\section*{Comments on logarithmic detrapping from a uniform band}

\begin{equation}
n(t)=N\,\frac{kT}{D}\left[\mathrm{E}_1\!\left(\frac{t}{t_{\max}}\right)-\mathrm{E}_1\!\left(\frac{t}{t_{\min}}\right)\right],
\qquad
\mathrm{E}_1(z)=\int_z^\infty\frac{e^{-u}}{u}\,du .
\label{main}
\end{equation}

\paragraph{Beside $n(t)$: the premises.}
$N$ traps per unit area are spread evenly in depth $\varepsilon$ from $\varepsilon_a$ to $\varepsilon_b=\varepsilon_a+D$, with $\varepsilon$ counted positive downwards from the conduction-band edge. All are filled at $t=0$. Each electron leaves independently, is not recaptured, and has the emission time $\tau(\varepsilon)=\nu^{-1}e^{\varepsilon/kT}$. The attempt rate $\nu$ depends neither on depth nor on temperature, and the depths do not shift as charge leaves. Then
\begin{equation}
n(t)=\frac{N}{D}\int_{\varepsilon_a}^{\varepsilon_b}e^{-t/\tau(\varepsilon)}\,d\varepsilon .
\label{average}
\end{equation}
Put $u=t/\tau(\varepsilon)$. Since $d\varepsilon=-kT\,du/u$, the integral becomes $kT\int e^{-u}du/u$ between $t/t_{\max}$ and $t/t_{\min}$, where $t_{\min}=\tau(\varepsilon_a)$ and $t_{\max}=\tau(\varepsilon_b)$. This is \eqref{main}.

\paragraph{Beside the parameters: how many matter.}
The seven quantities $n,N,t,\nu,\varepsilon_a,D,kT$ carry three independent dimensions: number per area, time and energy. Dimensional analysis leaves four groups, $n/N$, $\nu t$, $\varepsilon_a/kT$ and $D/kT$. The emission law merges two of them, so that $f=n/N$ depends on two variables:
\begin{equation}
f=\frac{\mathrm{E}_1(y)-\mathrm{E}_1(x)}{\lambda},\quad
x=\frac{t}{t_{\min}}=\nu t\,e^{-\varepsilon_a/kT},\quad
\lambda=\frac{D}{kT},\quad
y=\frac{t}{t_{\max}}=x e^{-\lambda}.
\label{scaled}
\end{equation}
Three scalings follow. $N$ multiplies the whole curve. A factor $c$ in $\nu$ divides every time by $c$. A common shift $\Delta$ of both band edges multiplies every time by $e^{\Delta/kT}$, so at one temperature it cannot be told from a change of $\nu$.

\paragraph{Beside $\mathrm{E}_1$: where the logarithm comes from.}
Define
\begin{equation}
\mathrm{Ein}(z)=\int_0^z\frac{1-e^{-u}}{u}\,du=z-\frac{z^2}{4}+\frac{z^3}{18}-\dots,
\qquad
\mathrm{E}_1(z)=-\gamma-\ln z+\mathrm{Ein}(z),
\label{ein}
\end{equation}
with $\gamma$ Euler's constant. Because $\ln(x/y)=\lambda$, equation \eqref{scaled} can also be written
\begin{equation}
1-f=\frac{\mathrm{Ein}(x)-\mathrm{Ein}(y)}{\lambda}.
\label{emitted}
\end{equation}
The form \eqref{scaled} suits late times and \eqref{emitted} early ones; the logarithms that diverge at $t\to0$ have cancelled in the second.

\paragraph{Short times, $x\ll1$.}
The series in \eqref{ein} gives
\begin{equation}
f=1-\frac{1-e^{-\lambda}}{\lambda}\,x+\frac{1-e^{-2\lambda}}{4\lambda}\,x^2-\dots
\label{early}
\end{equation}
The loss starts linearly in $t$, at the mean emission rate of the band.

\paragraph{Middle times, $x\gg1$ and $y\ll1$.}
Use \eqref{ein} for $\mathrm{E}_1(y)$ and leave $\mathrm{E}_1(x)$ as it stands:
\begin{equation}
f=\frac1\lambda\left[\ln\frac{t_{\max}}{t}-\gamma+y-\frac{y^2}{4}+\dots-\mathrm{E}_1(x)\right],
\qquad 0<\mathrm{E}_1(x)<\frac{e^{-x}}{x}.
\label{middle}
\end{equation}
The first two terms are the logarithmic law. The corrections are unequal: the slow edge enters through a power of $t$, the fast edge through an exponential.

\paragraph{Long times, $y\gg1$ and $x-y\gg1$.}
Repeated integration by parts gives $\mathrm{E}_1(y)=e^{-y}y^{-1}(1-y^{-1}+2y^{-2}-\dots)$. The fast-edge term may be dropped because $\mathrm{E}_1(y)>e^{-y}/(1+y)$, which bounds the ratio $\mathrm{E}_1(x)/\mathrm{E}_1(y)$ by $(1+y^{-1})e^{-\lambda}e^{-(x-y)}$. Hence
\begin{equation}
f\simeq\frac{e^{-y}}{\lambda y}\left(1-\frac1y\right),
\qquad
-\frac{d\ln f}{dt}\simeq\frac1{t_{\max}}+\frac1t .
\label{late}
\end{equation}
A single-exponential reading of the tail therefore gives a time constant below $t_{\max}$, and the excess rate fades as $1/t$.

\paragraph{Beside ``between $t_{\min}$ and $t_{\max}$'': the crossovers.}
Extend the logarithmic law to $f=1$ and to $f=0$. It meets these levels at
\begin{equation}
t_1=e^{-\gamma}t_{\min},\qquad t_2=e^{-\gamma}t_{\max}.
\label{corners}
\end{equation}
Both corners lie earlier than the band-edge times by the same factor $e^{-\gamma}=$ 0.561. At $t_2$ the curve stands above zero by $\mathrm{E}_1(e^{-\gamma})/\lambda$, apart from the fast-edge term. At $t_1$ it lies below one by the same amount, apart from a term $e^{-\gamma}e^{-\lambda}/\lambda$. The rounding thus lowers $f$ by 0.492 $kT/D$ at $t_1$ and raises it by as much at $t_2$ when $\lambda\gg1$.

\paragraph{Beside ``falls by $NkT/D$ per unit of $\ln t$'': the slope.}
From $z\,d\mathrm{E}_1/dz=-e^{-z}$,
\begin{equation}
-\frac{dn}{d\ln t}=N\frac{kT}{D}\,S,\qquad S=e^{-y}-e^{-x}.
\label{slope}
\end{equation}
For finite $\lambda$ and $t>0$, $S<1$, so the quoted slope is an upper bound. The maximum of $S$ requires $e^{-x}=e^{-\lambda}e^{-y}$, that is $x-y=\lambda$, and so
\begin{equation}
t_*=t_{\min}\frac{\lambda}{1-e^{-\lambda}},\qquad
S_*=(1-e^{-\lambda})\exp\!\left(-\frac{\lambda}{e^\lambda-1}\right).
\label{peak}
\end{equation}
For $\lambda\gg1$ the shortfall is $1-S_*\simeq(1+\lambda)e^{-\lambda}$.

A straight stretch with $1-S\le\delta$ can be guaranteed by giving each edge half of the allowance. The two parts of $1-S=(1-e^{-y})+e^{-x}$ are monotonic in $t$, so the condition holds throughout
\begin{equation}
t_{\min}\ln\frac2\delta\;\le\;t\;\le\;-t_{\max}\ln\!\left(1-\frac\delta2\right).
\label{window}
\end{equation}
This interval is non-empty if $\lambda\ge\lambda_\delta=\ln\{\ln(2/\delta)/[-\ln(1-\delta/2)]\}$. For $\delta=$ 0.05, $\lambda_\delta=$ 4.98. For $\lambda\ge\lambda_\delta$ the interval \eqref{window} has the logarithmic length $\lambda-\lambda_\delta$.

\paragraph{Beside $D$: the narrow band.}
The factor $1/D$ in \eqref{main} does not make $n$ diverge as $D\to0$, since the bracket vanishes too. Let $t_g=\sqrt{t_{\min}t_{\max}}$ and $w=t/t_g$. Expand $\exp(-we^{-v})$ about the band centre, where $v=(\varepsilon-\varepsilon_a-D/2)/kT$. The linear term averages to zero, $v^2$ averages to $\lambda^2/12$, and the second derivative at $v=0$ is $w(w-1)e^{-w}$. For $\lambda\ll1$ and $\lambda w\ll1$,
\begin{equation}
f\simeq e^{-w}\left[1+\frac{\lambda^2}{24}\,w(w-1)\right].
\label{narrow}
\end{equation}
The spread leaves fewer electrons in the traps before $t_g$ and more after it. Once $\lambda w\gg1$, the tail \eqref{late} takes over, because $x-y=2w\sinh(\lambda/2)\simeq\lambda w$.

The greatest slope tells the two regimes apart. Expansion of \eqref{peak} gives
\begin{equation}
\max\left(-\frac{df}{d\ln t}\right)=\frac{S_*}{\lambda}\simeq
\begin{cases}
e^{-1}\left(1-\lambda^2/24\right), & \lambda\ll1,\\[2pt]
\lambda^{-1}\left[1-(1+\lambda)e^{-\lambda}\right], & \lambda\gg1 .
\end{cases}
\label{width}
\end{equation}
The leading forms cross at $D=e\,kT$, with $e$ the base of natural logarithms. There the true maximum is 0.771 times their common value.

\paragraph{Beside $D$ again: the wide band.}
Hold the density of states $g=N/D$ and the lower edge fixed, and let $\varepsilon_b$ grow. Equation \eqref{emitted} becomes
\begin{equation}
N-n=g\,kT\left[\mathrm{Ein}(x)-y+\dots\right].
\label{wide}
\end{equation}
The number emitted loses its dependence on the upper edge as $y\to0$. The logarithmic slope is $g\,kT$: a straight stretch gives $g$, and with the initial value $n(0)=N$ also $D=N/g$.

\paragraph{Beside $T$: more than a prefactor.}
At fixed $t$, the logarithmic law reads
\begin{equation}
f\simeq\frac{\varepsilon_b-\varepsilon_d}{D},\qquad
\varepsilon_d=kT\left[\ln(\nu t)+\gamma\right].
\label{demarcation}
\end{equation}
The count is that of a sharp boundary at depth $\varepsilon_d$, with shallower traps empty and deeper ones full. Time and temperature enter through the product $T[\ln(\nu t)+\gamma]$. For $\nu t\gg1$ the boundary crosses the band between
\begin{equation}
T_a=\frac{\varepsilon_a}{k[\ln(\nu t)+\gamma]}
\quad\text{and}\quad
T_b=\frac{\varepsilon_b}{k[\ln(\nu t)+\gamma]} .
\label{temperatures}
\end{equation}
As $T\to0$, \eqref{early} gives $1-f\simeq(kT/D)\,\nu t\,e^{-\varepsilon_a/kT}$, and emission freezes out. Above $T_b$, once $y\gg1$ and $x-y\gg1$, \eqref{late} holds. In the formal limit $kT\gg\varepsilon_b$ with $\nu t\,\varepsilon_b/kT\ll1$, all emission times tend to $1/\nu$ and
\begin{equation}
f\simeq e^{-\nu t}\left[1+\nu t\,\frac{\varepsilon_a+\varepsilon_b}{2kT}\right].
\label{hot}
\end{equation}

\paragraph{Beside the whole: a passivated surface in numbers.}
Take a model of SiN-passivated AlGaN with surface states from 0.3 to 0.6~eV deep at 300~K. The attempt rate is assumed to be 10¹²~s$^{-1}$ and the trap density 10¹²~cm$^{-2}$. The results below belong to this model.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
$\lambda=D/kT$ & 11.6 \\
$t_{\min}$ & 1.10 × 10⁻⁷~s \\
$t_{\max}$ & 0.0120~s \\
Corners $t_1$, $t_2$ & 6.15 × 10⁻⁸~s, 0.00674~s \\
Time of greatest slope $t_*$ & 1.27 × 10⁻⁶~s \\
Shortfall $1-S_*$ & 1.2 × 10⁻⁴ \\
Window \eqref{window}, $\delta=$ 0.05 & 4.04 × 10⁻⁷~s to 3.04 × 10⁻⁴~s \\
Length of that window & 2.88 decades \\
Logarithmic loss per decade, $N\ln(10)/\lambda$ & 1.98 × 10¹¹~cm$^{-2}$ \\
Width crossover $D=e\,kT$ & 70.3~meV \\
\hline
\end{tabular}
\end{center}

At $t=$ 0.0001~s, inside the window, the boundary depth is $\varepsilon_d=$ 0.491~eV. The logarithmic law gives $f=$ 0.3629, the correction $y/\lambda$ raises it to 0.3636, and the integral \eqref{average} gives 0.3636. At this time the boundary crosses the band between $T_a=$ 183~K and $T_b=$ 366~K, so the chosen temperature lies in the logarithmic regime. There $f$ falls by 0.00546~K$^{-1}$ on warming, according to \eqref{demarcation}.

The trapped fraction $f=n/N$ is plotted against time for the band from 0.3 to 0.6~eV at 300~K, with $\nu=$ 10¹²~s$^{-1}$, together with the logarithmic law extended beyond its range. The law meets $f=1$ at $t_1$ and $f=0$ at $t_2$; the full result rounds off below it at the first corner and above it at the second, and the two are nearly indistinguishable well between the corners.

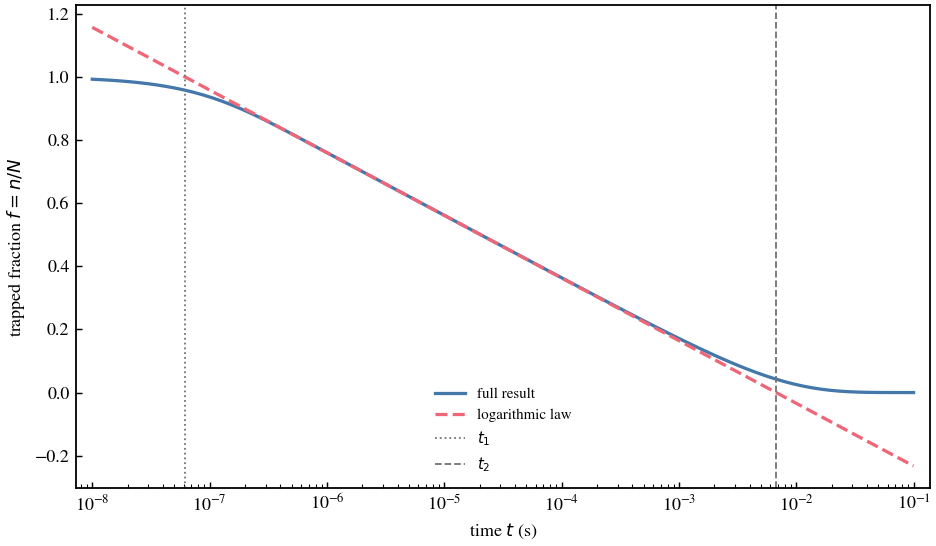

The assumed $\nu$ sets the position of the curve in time. If it were ten times larger, all times in the table would be ten times shorter, and $f$ at a fixed time in the logarithmic regime would drop by $\ln(10)/\lambda=$ 0.198. The loss per decade would stay the same, since it contains $N$, $D$ and $T$ but not $\nu$.